# Reading a shortfall by area

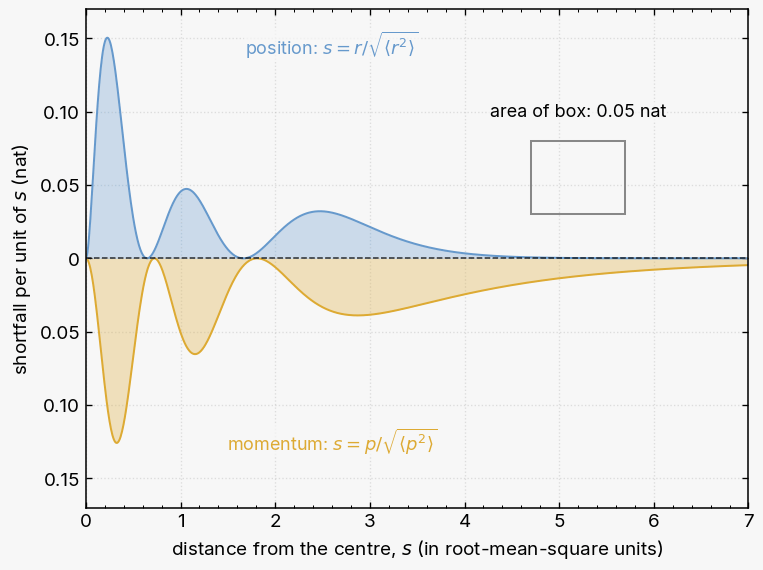

The figure asks how far the 1s state of a one-electron atom is from a Gaussian, in position (blue) and in momentum (yellow). For a given root-mean-square distance, a Gaussian has the largest possible Shannon entropy, so any other shape falls short of it. The total shortfall is an area here, and the curve shows how it is distributed over $s$.

The height is

$$k(s)=P\ln\frac{P}{G}-P+G,$$

where $P(s)$ is the radial probability density of the state and $G(s)$ that of the Gaussian with the same root-mean-square value. Both come from the exact nonrelativistic solution for a fixed point nucleus. Scaling by the root-mean-square value removes the nuclear charge, so the same curves serve H and He⁺.

## Signs first, then areas

**The yellow curve is not negative.** The axis numbers increase downwards below the dashed line. The momentum curve is mirrored only to keep the two apart, and both areas count as positive.

**A touch is a crossing.** Since $k$ is never negative, a lobe doesn't tell you whether the state has too much probability there or too little. The touching points do: away from $s=0$, $k$ vanishes only where $P=G$. Blue touches zero near 0.65 and 1.7, yellow near 0.7 and 1.8.

Now work inwards from the right. The 1s density decays exponentially in position and as a power in momentum, both slower than a Gaussian, so each outer lobe is an excess. The sign changes at each touch, which makes the middle lobe a deficit and the inner one an excess again. One crossing would not have been enough: moving probability only outwards would raise the root-mean-square value, which is fixed.

**Measure with the box.** It is one unit wide and 0.05 high, exactly one grid cell. For a rounded lobe, half of base times height is a fair estimate. In blue:

- inner: $0.65\times0.15/2\approx0.049$
- middle: $1.0\times0.047/2\approx0.024$
- outer, ending near 4.5: $2.8\times0.032/2\approx0.045$

The sum is 0.118 nat; the exact value is 0.112. The low outer lobe nearly matches the tall spike at the centre.

The first two yellow lobes give about 0.045 and 0.036 in the same way. The third is too lopsided for the rule, so add its heights at $s=2,3,4,5,6$ in unit steps: $0.006+0.038+0.025+0.014+0.008\approx0.09$. The visible total is about 0.17 nat. Momentum is therefore the less Gaussian of the two by this measure, although the highest peak in the figure is blue.

## What the frame cuts off

At $s=7$ the blue curve has merged with the axis, but the yellow one is still about 0.005 away from it. Far out, the momentum density $P$ falls as $s^{-6}$, while $\ln(P/G)$ grows as $\tfrac32 s^2$ because the Gaussian vanishes so fast. Their product falls as $s^{-4}$. Taking that law from the edge onwards, the missing area is roughly

$$\frac{0.005\times7}{3}\approx0.012\ \text{nat}.$$

This brings the estimate to about 0.18, against an exact 0.187.

Compare that with the probability out there. Integrating the tail $P\approx(32/\pi)s^{-6}$ beyond 7 gives $32/(5\pi\,7^5)\approx1.2\times10^{-4}$. About one momentum measurement in ten thousand would land beyond the frame, yet that region supplies some 6% of the shortfall. Height in this type of figure is not probability: it weighs probability by how badly the Gaussian fails to predict it.

One caution applies to the lobes. The terms $-P+G$ integrate to zero over all $s$; they are there to keep $k$ from going negative. Leaving them out would redraw the lobes without changing either total. The full areas are properties of the state, while their division among the lobes belongs to this way of drawing it.